# Hankel's loop for 1/Γ and the inversion of power laws

## Conventions and claims

I define $\Gamma(s)=\int_0^\infty x^{s-1}e^{-x}dx$ for $\operatorname{Re}s>0$ and continue it by $\Gamma(s+1)=s\Gamma(s)$. At the resulting poles $s=0,-1,-2,\dots$ I set $1/\Gamma=0$. Powers take their principal values, with the cut on the negative real axis. The loop $H$ comes in from $-\infty$ along the lower bank of the cut, circles the origin counterclockwise at radius $r$, and returns along the upper bank.

My first claim is that for all complex $s$

$$I(s)\equiv\frac{1}{2\pi i}\int_H e^{t}\,t^{-s}\,dt=\frac{1}{\Gamma(s)}.\tag{1}$$

The second concerns a state density with real $s>0$ and $A>0$. For $E>0$,

$$Z(\beta)=\int_0^\infty\rho(E)e^{-\beta E}dE=A\beta^{-s}\quad\Longrightarrow\quad\rho(E)=\frac{A\,E^{s-1}}{\Gamma(s)}.\tag{2}$$

The third concerns a correlation function with $\alpha>0$ and $E_0>0$. I write $\tau$ for time and fix the singularity at $\tau=0$ by the shift $\tau\to\tau-i\eta$, with $\eta>0$:

$$\int_{-\infty}^{\infty}S(E)\,e^{-iE(\tau-i\eta)/\hbar}dE=\left[\frac{iE_0(\tau-i\eta)}{\hbar}\right]^{-\alpha}\quad\Longrightarrow\quad S(E)=\frac{E^{\alpha-1}}{\Gamma(\alpha)E_0^{\alpha}}\tag{3}$$

for $E>0$, and $S=0$ for $E<0$.

Both routes need the loop written out. On the lower and upper banks $t=xe^{\mp i\pi}$, so these contribute $\pm e^{\pm i\pi s}\int_r^\infty e^{-x}x^{-s}dx$. On the circle $t=re^{i\theta}$. Together,

$$I(s)=\frac{\sin\pi s}{\pi}\int_r^\infty e^{-x}x^{-s}dx+\frac{r^{1-s}}{2\pi}\int_{-\pi}^{\pi}e^{\,re^{i\theta}+i(1-s)\theta}\,d\theta.\tag{4}$$

By Cauchy's theorem the sum does not depend on $r$. I shrink the circle in the first route and enlarge it in the second.

## Route 1: collapse onto the cut and contour inversion

### The loop

At fixed $r>0$ both integrals in (4) converge uniformly on compact sets of $s$, and their integrands are entire in $s$. Hence $I(s)$ is entire.

I now restrict to $0<\operatorname{Re}s<1$. The circle term is bounded by a constant times $r^{1-\operatorname{Re}s}$ and vanishes as $r\to0$. The bank term tends to Euler's integral, so

$$I(s)=\frac{\sin\pi s}{\pi}\,\Gamma(1-s).$$

Euler's reflection formula, $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$ for non-integer $s$, turns this into $I(s)\Gamma(s)=1$ on the strip. The product is analytic on the plane with the poles of $\Gamma$ removed. That domain is connected, so the identity theorem gives $I(s)\Gamma(s)=1$ throughout it.

At $s=0,-1,-2,\dots$ the integrand $e^tt^{-s}$ is entire in $t$. The banks cancel and the circle gives zero, so $I=0=1/\Gamma$. This proves (1).

### The state density

Bromwich's inversion formula, on a vertical line with any $c>0$, reads

$$\rho(E)=\lim_{Y\to\infty}\frac{A}{2\pi i}\int_{c-iY}^{c+iY}e^{\beta E}\beta^{-s}\,d\beta.$$

Because $s>0$, the factor $\beta^{-s}$ tends to zero uniformly on large arcs. Jordan's lemma therefore removes the arcs on the side where $e^{\beta E}$ decays.

For $E<0$ I close the path to the right. It encloses no singularity, and $\rho=0$.

For $E>0$ I bend both ends to the left until they lie along the cut. The upward line becomes the loop $H$ with the orientation defined above. The substitution $t=\beta E$ rescales the radius and leaves the phases unchanged:

$$\rho(E)=\frac{A}{2\pi i}\int_H e^{\beta E}\beta^{-s}d\beta=A\,E^{s-1}I(s).$$

With (1) this is (2).

### The threshold

The left side of the premise in (3) is the Fourier transform of $S(E)e^{-\eta E/\hbar}$. Fourier inversion gives

$$S(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}e^{E(\eta+i\tau)/\hbar}\left[\frac{E_0(\eta+i\tau)}{\hbar}\right]^{-\alpha}d\tau.$$

I put $\beta=(\eta+i\tau)/\hbar$, so that $d\tau=\hbar\,d\beta/i$. The time axis becomes the Bromwich line with $c=\eta/\hbar$, and the integral is the preceding one with $s=\alpha$ and $A=E_0^{-\alpha}$. This proves (3), with a result independent of $\eta$.

## Route 2: recurrence, saddle point and scaling

### The loop

I start from

$$\frac{d}{dt}\left(e^tt^{-s}\right)=e^tt^{-s}-s\,e^tt^{-s-1}.$$

Since $e^tt^{-s}$ vanishes at both ends of $H$, integration gives $I(s)=sI(s+1)$ for every $s$. Repeating the step,

$$I(s)=s(s+1)\cdots(s+n)\,I(s+n+1).\tag{5}$$

I evaluate the last factor as $n\to\infty$ at fixed $s$. The function $e^tt^{-n}$ has its saddle at $t=n$, so I choose $r=n$ in (4). The circle term of $I(s+n+1)$ becomes

$$\frac{e^n n^{-s-n}}{2\pi}\int_{-\pi}^{\pi}e^{\,n(e^{i\theta}-1-i\theta)}\,e^{-is\theta}\,d\theta.$$

With $\theta=v/\sqrt n$ the integrand tends pointwise to $e^{-v^2/2}$. Since $1-\cos\theta\ge2\theta^2/\pi^2$ on this interval, its modulus is at most $e^{\pi|\operatorname{Im}s|}e^{-2v^2/\pi^2}$. By dominated convergence, $\sqrt n$ times the integral tends to $\sqrt{2\pi}$.

Once $n+1+\operatorname{Re}s\ge0$, the modulus of the bank term is at most $|\sin\pi s|\,e^{-n}n^{-\operatorname{Re}s-n-1}/\pi$. Relative to the circle term this is $O(e^{-2n}n^{-1/2})$. Therefore

$$I(s+n+1)\sim\frac{e^n\,n^{-s-n}}{\sqrt{2\pi n}}.$$

At $s=0$ the banks cancel, and the residue of $e^tt^{-n-1}$ gives $I(n+1)=1/n!$. Dividing the asymptotic form for general $s$ by that for $s=0$, I obtain

$$n!\,n^s\,I(s+n+1)\to1.\tag{6}$$

To connect this with Euler's integral I take $\operatorname{Re}s>0$ and integrate by parts $n$ times:

$$J_n\equiv\int_0^n\left(1-\frac xn\right)^n x^{s-1}dx=\frac{n!\,n^s}{s(s+1)\cdots(s+n)}.$$

The factor $(1-x/n)^n$ is bounded by $e^{-x}$ and tends to it, so $J_n\to\Gamma(s)$. By (5), the product $I(s)J_n$ equals the left side of (6). Hence $I(s)\Gamma(s)=1$ for $\operatorname{Re}s>0$.

Both $I$ and $1/\Gamma$ obey the recurrence $f(s)=sf(s+1)$. It carries their equality to the left one unit at a time, including the zeros at $s=0,-1,\dots$, and (1) follows for all $s$.

### The state density

Let $N(E)$ count the states with energy up to $E$. It is non-decreasing, right-continuous and zero for $E<0$, and $Z(\beta)=\int e^{-\beta E}dN(E)$. For any $\lambda>0$ the rescaled count $\lambda^{-s}N(\lambda E)$ has the transform

$$\lambda^{-s}Z(\beta/\lambda)=A\beta^{-s}=Z(\beta).$$

By the uniqueness theorem for Laplace–Stieltjes transforms, the two counts coincide: $N(\lambda E)=\lambda^sN(E)$. Thus $N(E)=BE^s$ for $E>0$, with a constant $B$. Right-continuity and $s>0$ give $N(0)=0$, so no weight sits at the origin.

Euler's integral fixes the constant:

$$Z(\beta)=sB\int_0^\infty E^{s-1}e^{-\beta E}dE=sB\,\Gamma(s)\,\beta^{-s}.$$

Therefore $sB=A/\Gamma(s)$, and $\rho=dN/dE$ is (2).

### The threshold

For $b=(\eta+i\tau)/\hbar$ I define $F(b)=\int_0^\infty E^{\alpha-1}e^{-bE}dE$. Differentiating under the integral and integrating by parts,

$$\frac{dF}{db}=-\int_0^\infty E^{\alpha}e^{-bE}dE=-\frac{\alpha}{b}F.$$

The boundary terms vanish because $\alpha>0$ and $\operatorname{Re}b>0$. So $b^\alpha F$ is constant in $\tau$. At $\tau=0$, where $b$ is real, Euler's integral gives its value $\Gamma(\alpha)$.

The spectrum stated in (3) thus has the transform $F/[\Gamma(\alpha)E_0^\alpha]=(E_0b)^{-\alpha}$, which is the given correlation. By uniqueness of the Fourier transform it is the solution. As $E\to0^+$ it diverges for $\alpha<1$, equals $1/E_0$ for $\alpha=1$, and vanishes for $\alpha>1$.

## What each route assumes

Both routes use Euler's integral, the principal branch, and Cauchy's theorem for the freedom in $r$. Both take the power law to hold for all $\beta>0$, or for all $\tau$.

**Route 1** takes the reflection formula as known and reaches general $s$ through the identity theorem. Its inversions presuppose a density that is continuous and of bounded variation near the energy considered, and integrable after multiplication by $e^{-cE}$. They use $Z$ at complex $\beta$, continued into the cut plane. The condition $s>0$ enters through Jordan's lemma.

**Route 2** replaces reflection and the identity theorem by the recurrence and dominated convergence. For (2) it needs $Z$ on the positive real axis, a non-decreasing count and Laplace uniqueness; the existence of a density is a conclusion. For (3) it needs $S(E)e^{-\eta E/\hbar}$ to be integrable, and it determines $S$ almost everywhere. The conditions $s>0$ and $\alpha>0$ enter at the lower end of the energy integral.

The range of (2) is narrower than that of (1). At $s=0$ the constant $Z=A$ belongs to $\rho=A\,\delta(E)$. For $s<0$ the function $A\beta^{-s}$ increases with $\beta$, which the transform of a non-negative density on $E\ge0$ cannot do.

## Semiclassical vibrational density of a model molecule

I model the process gas Si₂H₆ as an assumed nonlinear eight-atom molecule with $m=3\cdot8-6=18$ independent harmonic modes of quanta $\varepsilon_j=\hbar\omega_j$. Energy is measured from the potential minimum. In mass-weighted coordinates each mode has the classical partition function

$$\int\frac{dq\,dp}{2\pi\hbar}\,e^{-\beta(p^2+\omega_j^2q^2)/2}=\frac{1}{\beta\varepsilon_j}.$$

The product is a power law with $s=m$ and $A=1/\prod_j\varepsilon_j$, so (2) gives

$$\rho_{\rm cl}(E)=\frac{E^{m-1}}{(m-1)!\,\prod_j\varepsilon_j}.$$

The quantum partition function is

$$Z=\prod_j\frac{1}{2\sinh(\beta\varepsilon_j/2)}=A\beta^{-m}\left[1-\frac{\beta^2}{24}\sum_j\varepsilon_j^2+O(\beta^4)\right].$$

I define $\rho_2$ as the inverse of the first two terms. Applying (2) with $s=m$ and $s=m-2$,

$$\rho_2(E)=\rho_{\rm cl}(E)\left[1-\frac{(m-1)(m-2)}{24E^2}\sum_j\varepsilon_j^2\right].$$

For a direct count I assume six modes each at 500, 1000 and 2000 cm⁻¹, with quanta $u$, $2u$ and $4u$. The numbers below belong to this model. The zero-point energy is $21u$, and the levels lie at $E=(21+k)u$. Their degeneracies $g_k$ are the coefficients of $x^k$ in

$$\left[(1-x)(1-x^2)(1-x^4)\right]^{-6}=\frac{(1+x)^6(1+x^2)^{12}}{(1-x^4)^{18}}.$$

For $k=4\kappa$, with $\kappa$ a non-negative integer, the binomial theorem gives

$$g_k=\sum_{j=0}^{7}\sum_{l=0}^{3}\binom{6}{2l}\binom{12}{2j-l}\binom{\kappa-j+17}{17},$$

where a binomial coefficient is zero if its lower index is negative or exceeds the upper one. I compare both formulas with $\rho_{\rm count}=g_k/u$, the number of states per level spacing.

| Excitation $ku/hc$ (cm⁻¹) | $\rho_{\rm count}$ (states per cm⁻¹) | $\rho_{\rm cl}/\rho_{\rm count}$ | $\rho_2/\rho_{\rm count}$ |
|---|---|---|---|
| 20000 | 3.23 × 10⁷ | 1.490 | 0.918 |
| 40000 | 2.20 × 10¹¹ | 1.153 | 0.991 |
| 80000 | 4.93 × 10¹⁵ | 1.045 | 0.999 |

At these three energies the classical density exceeds the count by a factor that falls with energy, and $\rho_2$ lies closer to the count than $\rho_{\rm cl}$ does.

How fast do the two formulas approach the count? I plot both ratios against $\kappa=k/4$ for the same modes, with $u/hc=$ 500 cm⁻¹, and join the integer values of $\kappa$ by reading the binomial sum for $g_k$ as a polynomial in $\kappa$. The classical density approaches the count slowly from above and is still 15% too high at $\kappa=$ 20, where $\rho_2$, approaching from below, is only 0.9% too low.

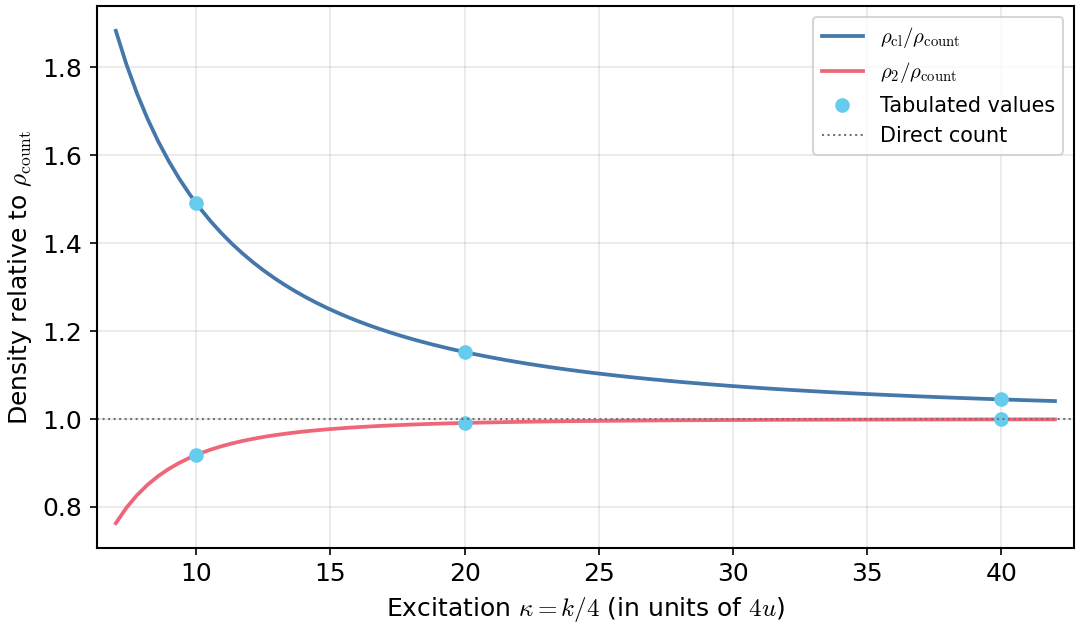

